APPENDIX. CARBON GROWTH ON A PROJECTION MIRROR: SCALING AN ACCELERATED TEST

1. Setting, conventions and parameters

A projection mirror stands in a vapour of heavy hydrocarbons and is irradiated at a wavelength of 13.5 nm. Irradiation splits adsorbed molecules, and their carbon stays on the mirror. The task is to predict the growth rate in service from a test at higher irradiance.

The symbols are:

F: molecules striking unit area per unit time
s: probability that a molecule striking a free site sticks
N₀: adsorption sites per unit area
N: intact adsorbed molecules per unit area
τ: mean residence time of an adsorbed molecule in the dark
P: effective photon flux, here the incident photons per unit area and time
S: dissociation cross-section per incident photon, including dissociation by the secondary electrons which that photon releases
R: molecules dissociated and fixed per unit area and time

The premises are these. A molecule needs one free site. Dissociation is linear in P. A fixed molecule becomes part of the film, and the film offers a free site in its place. All carbon atoms of a fixed molecule remain, and no process removes carbon. The values of s, N₀, τ and S are the same in test and service and do not change as the film grows. The irradiance is constant in time, and growth does not lower the vapour pressure.

The hydrocarbon partial pressure is p = 1 × 10⁻⁹ mbar and the temperature is T = 300 K. The vapour is a model species with an assumed molecular mass m = 200 amu and an assumed number n = 15 of carbon atoms per molecule. Further assumed parameters are s = 0.5, N₀ = 2 × 10¹⁴ cm⁻², τ = 100 s, S = 10⁻¹⁷ cm² and a film density of n_f = 10²³ carbon atoms per cm³. All results below are therefore results of this model.

For an ideal gas with a Maxwell velocity distribution, the arriving flux is

F = p/√(2π m k_B T) = 1.08 × 10¹¹ cm⁻² s⁻¹.

An irradiance I corresponds to P = Iλ/(hc). Service is at I₁ = 0.01 W/cm² and the test at I₂ = 1 W/cm². Subscripts 1 and 2 denote service and test throughout. The film thickens at the rate v = nR/n_f, and the permitted carbon thickness is d = 1 nm.

The test reading is synthetic. It is generated from the parameters above with the rate law derived in Section 5, and equals v₂ = 0.286 nm per hour.

2. A wrong attempt

The following argument is wrong, and so is its answer.

(W1) Each adsorbed molecule is dissociated at the rate SP. The fixation rate is therefore R = SPN.

(W2) Test and service have the same vapour pressure and the same temperature. They therefore have the same adsorbed density N.

(W3) With S and N common to both, the growth rates are in the ratio of the irradiances:

v₁ = v₂ I₁/I₂.

(W4) The test reading then gives a service growth rate of 0.00286 nm per hour. The permitted thickness is reached after d/v₁ = 350 hours.

Wrong answer: 350 hours to the permitted thickness.

3. The symptom

The carbon supply exposes the error. Every fixed molecule has first adsorbed, and molecules adsorb at a rate of at most sF, the value for an empty surface. Steady growth therefore obeys

R ≤ sF.

The test reading corresponds to R₂ = n_f v₂/n, which is 0.985 of sF. Now apply rule (W3) upward, to twice the test irradiance. Its argument contains nothing that forbids this step, since pressure and temperature are again unchanged. The rule predicts 2R₂, which is 1.97 times sF. More molecules would be fixed than can stick, so the rule contradicts conservation of molecules.

A second exposure at half the test irradiance shows the same fault from below. Rule (W3) predicts half the test reading, or 0.143 nm per hour. The model gives 0.282 nm per hour, which is 0.985 of the test reading. Halving the light leaves the growth rate nearly unchanged because the supply of molecules sets it.

4. The faulty line

The fault is in (W2). Line (W1) is correct, and (W3) would follow if N were common to both exposures. Equal pressure and temperature fix the arrival rate and the thermal desorption rate per molecule. They do not fix N, because dissociation is itself a loss of intact molecules. Stronger light acts on a more depleted layer.

The proportionality R ∝ P thus needs a premise that (W2) passes over: the loss rate SP must be small compared with the rate at which the layer relaxes in the dark. The next section derives that rate.

5. The mended derivation

A fraction 1 − N/N₀ of the sites is free. Intact molecules are gained by adsorption and lost by desorption and dissociation:

dN/dt = sF(1 − N/N₀) − N/τ − SPN.   (1)

Collect the terms proportional to N and define

k₀ = 1/τ + sF/N₀,   k = k₀ + SP.   (2)

Equation (1) becomes dN/dt = sF − kN. For a surface that is empty at t = 0, the solution is

N(t) = (sF/k)[1 − exp(−kt)].   (3)

The rate k₀ is therefore the relaxation rate of the layer in the dark. It contains the filling of sites as well as desorption. Under light the layer relaxes at the larger rate k towards N = sF/k. Inserting this density into R = SPN gives the steady fixation rate

R = sF SP/(SP + 1/τ + sF/N₀).   (4)

It is convenient to define the half-saturation flux P_h = k₀/S. Then

R = sF P/(P + P_h).   (5)

At P = P_h the growth rate is half its upper limit. Two regimes follow.

Photon-limited growth, P ≪ P_h: the density N stays near its dark value sF/k₀, and R approaches (sF/k₀)SP, linear in P.

Flux-limited growth, P ≫ P_h: nearly every molecule that sticks is fixed before it desorbs, and R approaches sF, independent of P.

The local exponent of the growth law states how far a linear rule can be trusted at a given point. Differentiation of (5) gives

d ln R/d ln P = P_h/(P + P_h) = 1 − R/(sF).   (6)

The exponent is 1 in the limit of weak light and falls to 0 as growth uses up the supply. At the test irradiance it is 0.0149.

The correct transfer from test to service follows by writing (5) for both exposures and dividing:

R₁ = R₂ (P₁/P₂) (P₂ + P_h)/(P₁ + P_h).   (7)

The first two factors are the wrong rule (W3). The last factor is the missing correction,

E = (P₂ + P_h)/(P₁ + P_h).   (8)

By (3), the steady densities obey N₁/N₂ = k₂/k₁ = E. The correction is thus the ratio of the adsorbed densities that (W2) had set equal. For P₂ > P₁ and P_h > 0 it lies between 1 and P₂/P₁. Linear scaling down from a stronger exposure therefore underestimates service growth, and the predicted lifetime is too long.

6. Size of the error on the projection mirror

The dark relaxation rate is k₀ = 0.0103 s⁻¹. Of this, desorption contributes 0.0100 s⁻¹ and site filling 2.69 × 10⁻⁴ s⁻¹. The half-saturation flux corresponds to an irradiance of 0.0151 W/cm².

In service, SP₁ = 0.00680 s⁻¹, and the mirror fixes a fraction 0.398 of the supply sF. In the test, SP₂ = 0.680 s⁻¹, and the fraction is 0.985. The test is flux-limited, while service lies between the two regimes.

The irradiance I is varied in the figure at fixed p = 1 × 10⁻⁹ mbar and T = 300 K, with the other model parameters as in Section 1; the growth rate v from (5) is plotted together with the wrong rule (W3), drawn through the test reading. The two lines meet at the test irradiance, but towards weaker light the wrong rule falls increasingly below the saturating law, and at the service irradiance the ratio between them is E. Towards stronger light the wrong rule rises past the limit set by the supply sF, which the saturating law only approaches.

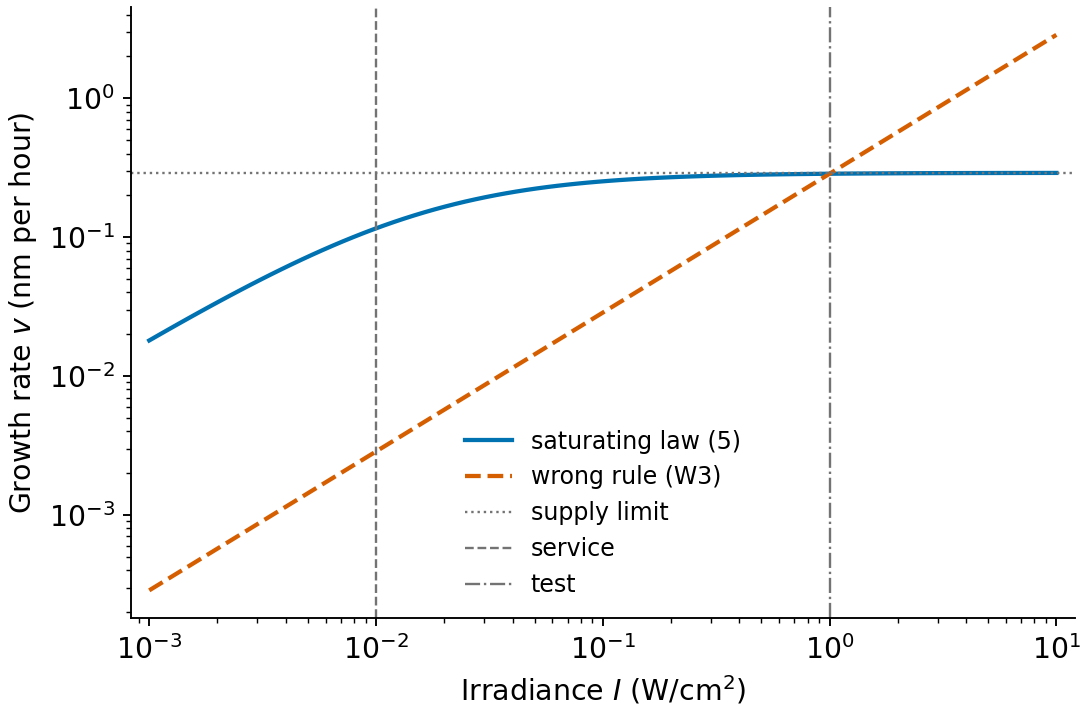

The occupied fraction N/N₀ of the sites is 0.0158 in service and 3.90 × 10⁻⁴ in the test. Their ratio is the correction factor

E = 40.4.

The results compare as follows.

Growth rate in service, wrong rule: 0.00286 nm per hour
Growth rate in service, equation (7): 0.116 nm per hour
Time to permitted thickness, wrong rule: 350 hours
Time to permitted thickness, equation (7): 8.65 hours

The attempt overestimates the time to the permitted thickness by the factor 40.4.

These times use steady growth from the start. For an initially empty surface, integrating SPN(t) with (3) gives the number of molecules fixed per unit area up to time t:

R[t − (1 − exp(−kt))/k].   (9)

The film therefore lags behind steady growth by at most 1/k. In service this is 58.6 s, less than one hundredth of the corrected time to the permitted thickness.

7. Designing a test that can be scaled

How far may the irradiance be raised if linear scaling is to remain within a chosen tolerance? Requiring E ≤ 1 + ε in (8) gives

P₂ ≤ P₁ + ε(P₁ + P_h).   (10)

For ε = 0.1, the largest test irradiance is 0.0125 W/cm², which is 1.25 times the service value. Stronger acceleration requires the saturating law.

Two exposures at different irradiances determine that law without separate knowledge of s, S, τ or N₀. Rearranging (5) gives a straight line in P:

P/R = aP + b,   a = 1/(sF),   b = P_h/(sF).   (11)

Let the exposures be at P₂ and P₃, with P₃ < P₂. Subtracting their equations gives a, and eliminating a gives b:

a = (P₂/R₂ − P₃/R₃)/(P₂ − P₃),
b = P₂P₃(1/R₃ − 1/R₂)/(P₂ − P₃).   (12)

The service rate is then R₁ = P₁/(aP₁ + b).

The choice of P₃ matters because b depends on the difference between the reciprocal rates. Differentiating (12) with respect to ln R₃ and inserting (5) shows that a small relative error δ in R₃ changes b by the relative amount −Aδ, with

A = P₂(P₃ + P_h)/[(P₂ − P₃)P_h].   (13)

For P₃ = P₂/2, both exposures are flux-limited and A = 68.2. If the second reading is too high by a fraction 0.01, the service rate computed from (12) is 1.67 times its correct value. For P₃ = P_h, the amplification falls to A = 2.03. With the second exposure at the half-saturation flux, a small relative error in R₃ therefore changes b by less than one tenth as much as with the second exposure at half the test irradiance.

8. Raising the pressure as well

Equation (4) also shows what happens when the hydrocarbon flux is raised. At fixed P, the limit of large F is R = N₀SP. All sites are then occupied, and further vapour adds no growth. Scaling linearly in pressure has its own saturation.

Suppose that P and F are both multiplied by the same factor g > 1 while τ is unchanged. Equation (4) gives a test rate R_g with

R_g/(gR₁) = (SP₁ + 1/τ + sF/N₀)/(SP₁ + 1/(gτ) + sF/N₀).   (14)

Here F is the service flux. The ratio exceeds 1 because desorption has not been accelerated along with the other two processes. Dividing R_g by g therefore overestimates service growth. For g = I₂/I₁ = 100, the overestimate is a factor 2.38. This joint scaling errs towards a lifetime that is too short, whereas scaling in irradiance alone gave one that was too long. For these parameters its error factor is also the smaller of the two.

If 1/τ were multiplied by g as well, every rate in (1) would be multiplied by g, and so would R. Linear scaling of the growth rate would then hold throughout the model. An accelerated test can thus be divided by its acceleration factor when arrival, desorption and dissociation are accelerated together. When the light alone is accelerated, equation (7) supplies the correction.